Zero-order loss from frozen resist lines during the second exposure

Student: The lines from the first exposure are frozen and transparent, and the second resist is coated over them. If nothing absorbs, nothing is lost. Why should the second exposure notice the lines at all?

Lecturer: Because transparency fixes the amplitude of a wave and leaves its phase free. Light that passes through a line arrives with a different phase from light that passes beside it. A wavefront with a periodic phase pattern is a sum of waves in several directions, and the wave in the original direction is then weaker. We shall calculate how much weaker.

Student: Then state the geometry first.

Lecturer: The frozen lines have height h, repeat along x with pitch p, and cover a fraction f of the area, with 0 < f < 1. Their refractive index is n₁. The second resist has index n₂, fills the spaces, and covers the lines with a flat top surface. I measure z downward from that surface, so the feet of the lines lie at z = H, with H ≥ h. The index mismatch is Δn = n₁ − n₂. Both indices are real for now. The light is a plane wave at normal incidence with vacuum wavelength λ and k = 2π/λ. I treat the field as a scalar E with time factor exp(−iωt), so a wave travelling downward in a medium of index n is exp(iknz).

Student: And the wave equation?

Lecturer: The Helmholtz equation:

∂²E/∂x² + ∂²E/∂z² + k²n(x,z)²E = 0.

Two premises define the thin grating. First, I drop ∂²E/∂x² between the top surface and the feet. Second, I drop all reflected waves and set the transmission factor of each internal interface to 1.

Student: The first premise looks suspicious. The index jumps at a line edge, so the lateral derivative is large exactly there.

Lecturer: Then let us say what the premise demands. Resolve the field into lateral waves exp(iqx). In a uniform medium of index n₂, such a wave advances in z with wavenumber √(k²n₂² − q²). For q much smaller than kn₂, this is kn₂ − q²/(2kn₂) to leading order. Over the height h, the wave therefore lags behind the straight one by q²h/(2kn₂). Dropping the lateral derivative sets that lag to zero. For the first diffraction order, q = 2π/p, and the lag is

δ = πλh/(n₂p²).

Order m has m² times this lag. "Thin" means that the lag is small compared with 1 for the orders that carry the weight. A sharp edge puts some weight into high orders, and for them the premise is a model assumption.

Student: Accepted as a premise. What does the equation become?

Lecturer: At each x it is an ordinary differential equation in z:

d²E/dz² + k²n²E = 0.

In a layer of constant n, its downward solution is exp(iknz), since two derivatives bring down (ikn)² = −k²n². A layer of thickness d thus multiplies the field by exp(iknd), and successive layers multiply their factors. Let the field just inside the top surface be 1. Beside a line, the light crosses a thickness H of second resist:

E_space = exp(ikn₂H).

Through a line, it crosses H − h of second resist and h of frozen resist:

E_line = exp[ikn₂(H − h) + ikn₁h] = exp(ikn₂H) exp(ikΔn h).

Student: So the resist above the lines drops out?

Lecturer: It enters the common factor exp(ikn₂H), which has modulus 1. The flat top is what makes this factor common. Divide it out, and the grating multiplies the incident wave by

t(x) = exp(iφ) under a line, t(x) = 1 under a space,

φ = kΔn h = 2πΔn h/λ.

Student: Your lines are crosslinked at the surface. The skin may have another index than the core. Which one is n₁?

Lecturer: The model gives the whole line one index, skin included. That is a further premise. Suppose instead that sidewall skins cover a fraction g of the area and produce a phase φ_s, while the core produces φ_c. The function t then takes three values, and its mean is (1 − f) + (f − g) exp(iφ_c) + g exp(iφ_s). With φ_s = φ_c = φ, this returns to the two-valued case, which I now follow.

Student: Where is the zero order in t(x)?

Lecturer: Put x = 0 at the centre of a line. Since t has period p, write it as a Fourier series:

t(x) = Σ c_m exp(2πimx/p),

c_m = (1/p) ∫ t(x) exp(−2πimx/p) dx, taken over one period.

Each term has its own lateral wavenumber 2πm/p, hence its own direction. The term m = 0 has no lateral wavenumber and continues straight down. Its amplitude is the average of t over a period. A fraction f of the period contributes exp(iφ), and the rest contributes 1:

c₀ = 1 − f + f exp(iφ).

Student: Now square it. I would have guessed that the intensities add, (1 − f) + f = 1, with no loss.

Lecturer: That guess squares before averaging. The zero order is one wave, so its amplitude is averaged first and squared afterwards:

|c₀|² = (1 − f + f cos φ)² + (f sin φ)²
= (1 − f)² + 2f(1 − f) cos φ + f²(cos²φ + sin²φ)
= (1 − f)² + f² + 2f(1 − f) cos φ.

Since (1 − f)² + f² = 1 − 2f(1 − f), we have

|c₀|² = 1 − 2f(1 − f)(1 − cos φ).

With 1 − cos φ = 2 sin²(φ/2) and φ/2 = πΔn h/λ, the zero-order transmission is

T₀ = |c₀|² = 1 − 4f(1 − f) sin²(πΔn h/λ).

Student: The missing part is then S = 1 − T₀. You call it scattered. Show me that it really sits in the other orders.

Lecturer: Parseval's theorem holds for a bounded periodic function such as t. It says that Σ|c_m|² equals the mean of |t|² over a period. Here |t| = 1 everywhere, so that mean is 1, and

Σ_{m≠0} |c_m|² = 1 − |c₀|² = 4f(1 − f) sin²(πΔn h/λ) = S.

We can also find the orders one by one. Write t = 1 + [exp(iφ) − 1]w(x), where w is 1 under a line and 0 elsewhere. For m ≠ 0, the constant 1 integrates to zero over a period. The remaining integral runs from −fp/2 to fp/2:

c_m = [exp(iφ) − 1] sin(πmf)/(πm).

Because |exp(iφ) − 1| = 2|sin(φ/2)|, this gives

|c_m|² = 4 sin²(φ/2) sin²(πmf)/(πm)².

Student: High orders may have a lateral wavenumber too large to travel. Is S then still a fraction of the power?

Lecturer: By definition, S is the share of the mean squared field at the foot plane that lies outside the zero order. The downward power of a travelling scalar order is proportional to |c_m|² times its vertical wavenumber. If the orders that carry the weight run at small angles, we may replace their vertical wavenumbers by that of the zero order. This small angle is a further premise, and under it S is also the scattered fraction of the power.

Student: Here is a worse objection. You have just said |t| = 1 everywhere. Then the intensity at the foot plane is uniform, and the dose there is unchanged. What has been lost?

Lecturer: The dose at that plane has lost nothing. The wave in the original direction has lost S, and the other orders hold it. At the foot plane, their interference with the zero order restores a uniform intensity. Below that plane, their relative phases change, so the balance changes too.

Student: Can you show that, or is it a figure of speech?

Lecturer: Let a uniform lossless medium, also of index n₂, lie below the feet, and let no reflected wave return. Order m then travels with vertical wavenumber

β_m = √(k²n₂² − (2πm/p)²).

The first orders travel if p > λ/n₂. At a depth ζ below the feet, they lag behind the zero order by θ = (β₀ − β₁)ζ. Since c₁ = c₋₁, the orders 0 and ±1 together give, apart from a common phase,

E = c₀ + 2c₁ exp(−iθ) cos(2πx/p).

Its squared modulus is

|c₀|² + 4 Re[c₀* c₁ exp(−iθ)] cos(2πx/p) + 4|c₁|² cos²(2πx/p).

The middle term is an intensity ripple with the pitch of the frozen lines. As ζ grows, θ passes through every positive value, so at some depth exp(−iθ) cancels the phase of c₀*c₁. The ripple amplitude is then

A = 4|c₀||c₁| = (8/π) √T₀ sin(πf) |sin(πΔn h/λ)|.

Student: That contains the sine itself, whereas S contains its square.

Lecturer: Yes. The ripple is an interference between a strong wave and a weak one, so it is of first order in the weak amplitude. The scattered fraction is of second order. A small S therefore does not by itself guarantee an equally small ripple at depth.

Student: The second exposure is no plane wave, though. It carries the image of a mask.

Lecturer: Write the incident image as a sum of plane waves a_q exp(iqx), all close enough to normal incidence that t(x) is the same for each. The equation is linear, so the field at the feet is t(x) times the sum, up to the common phase. Collect what leaves with lateral wavenumber q:

c₀ a_q + Σ_{m≠0} c_m a_{q−2πm/p}.

The first term is the original component, weakened in intensity by T₀. The second is light scattered from other components into the same direction. If no two components of the image differ by a nonzero multiple of 2π/p, the second term vanishes for every q present in the image, and each component keeps the fraction T₀.

Student: But in double patterning, the second mask may have the same pitch as the first.

Lecturer: Then its components do differ by multiples of 2π/p, and the second term can contribute. T₀ still gives the strength of the direct term. The total in one direction then requires the complex sum, including the lateral position of the second image relative to the lines.

Student: One more protest. You call the resist lossless. Light that is not absorbed drives no photochemistry, so a lossless second resist would never be exposed.

Lecturer: That is the Grotthuss–Draper law, and it applies here. So let both materials absorb, with indices n₁ + iκ₁ and n₂ + iκ₂. If κ₁ = κ₂ = κ, both paths acquire the same factor exp(−kκH). It multiplies every order and cancels when we divide by the total at the foot plane. The formula for T₀ then holds as a share of the light that arrives there. "Lossless grating" needs no more than equal attenuation on both paths.

Student: And if the frozen lines absorb differently?

Lecturer: Divide by the field beside a line. Under a line, t is then a exp(iφ), with a = exp[−k(κ₁ − κ₂)h]. The mean of |t|² is 1 − f + fa², and the mean of t is 1 − f + fa exp(iφ). Subtract the squared modulus of the second from the first. The terms 1 − f and (1 − f)² leave f(1 − f), the terms fa² and f²a² leave f(1 − f)a², and the cross term is −2f(1 − f)a cos φ. Hence the part outside the zero order is

f(1 − f)(1 + a² − 2a cos φ) = f(1 − f)[(1 − a)² + 4a sin²(φ/2)].

For a = 1 this is S. For a ≠ 1 it stays positive even at Δn = 0, so matching the real indices alone does not remove the scattering. From here on I take a = 1.

Student: Back to S, then. I would expect a small mismatch to do damage in proportion to Δn. Why the square?

Lecturer: Put X = π|Δn|h/λ, so that S = 4f(1 − f) sin²X. For X ≥ 0, we have cos X ≥ 1 − X²/2, and integrating from 0 gives sin X ≥ X − X³/6. Also |sin X| ≤ X. For X ≤ √3, the lower bound is not negative, so it may be squared:

X² ≥ sin²X ≥ X² − X⁴/3 + X⁶/36 ≥ X² − X⁴/3.

For X > √3, the last expression is negative, so the outer inequality still holds. Therefore

S ≈ 4π²f(1 − f)(Δn h/λ)² for X much smaller than 1,

and this estimate exceeds S by at most the fraction X²/3 of itself. The first-order change of c₀ is ifφ, at right angles to 1 in the complex plane. It turns the phase of the zero order without changing its modulus to first order. That is why the loss starts with the square.

Student: So doubling the height costs as much as doubling the mismatch?

Lecturer: Yes, because they enter as the product Δn h. In the small-mismatch limit, either change multiplies S by 4. The sign of Δn has no effect on S, since the sine is squared.

Student: Does S keep growing if I make the lines taller?

Lecturer: No. The squared sine cannot exceed 1, and it reaches 1 when |Δn|h = λ/2. There

T₀ = 1 − 4f(1 − f) = (1 − 2f)².

For coverage f = 1/4, this minimum is 1/4, so at most 3/4 leaves the zero order. At f = 1/2, the two halves cancel and the minimum is 0. Replacing f by 1 − f leaves T₀ unchanged: a quarter covered and three quarters covered lose the same.

The greatest loss at |Δn|h = λ/2 appears as a minimum when T₀ is plotted against |Δn|h/λ, with the coverage held at f = 1/10, 1/4 or 1/2. All three curves have their minimum at the same place, and it is deeper the closer f is to 1/2. Beyond it T₀ rises again and returns to 1 at |Δn|h = λ, where the phase step is a full turn.

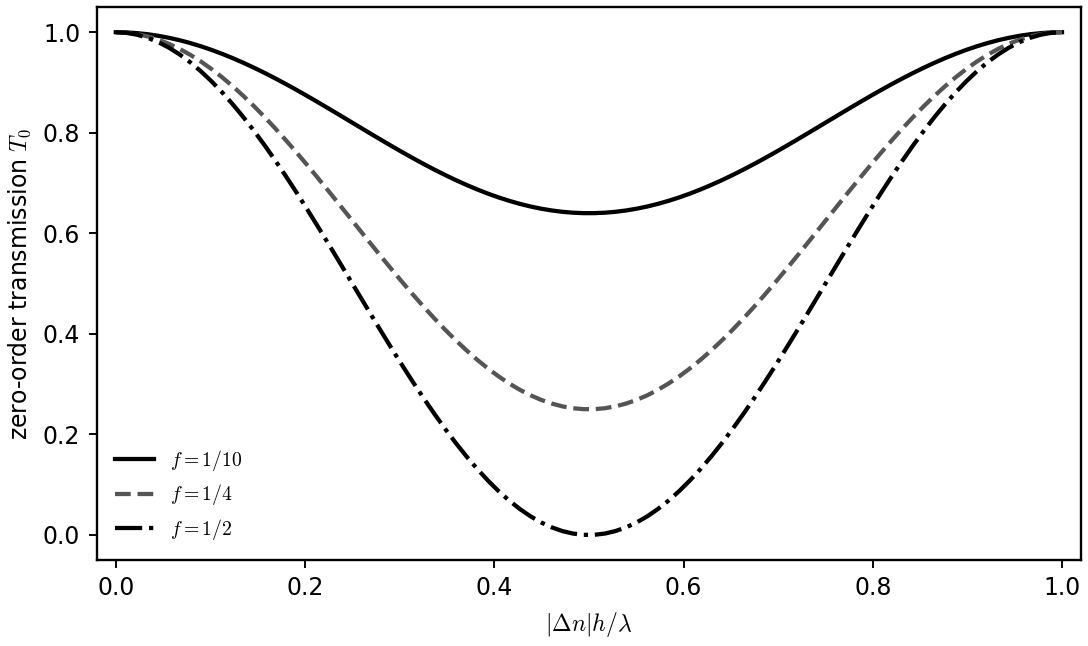

Student: Then put in numbers for surface-crosslinked lines covering one quarter of the area.

Lecturer: Take λ = 193 nm and f = 0.25. For a model resist pair, I assume h = 100 nm, Δn = 0.05, n₂ = 1.7 and p = 800 nm, with equal attenuation on both paths. The lag of the first orders within the grating is δ = 0.0557 rad, which is below one tenth, so the thin-grating condition is met for them.

The phase step is φ = 2πΔn h/λ = 0.163 rad. The scattered fraction is

S = 4f(1 − f) sin²(πΔn h/λ) = 0.496 %,

and the zero-order transmission is T₀ = 99.50 %. The small-mismatch formula gives 0.497 % for S. The two first orders together hold 54.0 % of the scattered part.

Student: And the ripple below the lines?

Lecturer: With the assumed uniform, lossless medium below the feet, its largest amplitude is A = 14.6 % of the intensity at the feet of the lines, first reached at a depth of 2880 nm. This is larger than S, as the first power of a small sine suggests. All these values belong to the assumed model pair. Within it, 0.496 % of the light arriving at the feet of the lines lies outside the straight-through wave, while the intensity there remains uniform.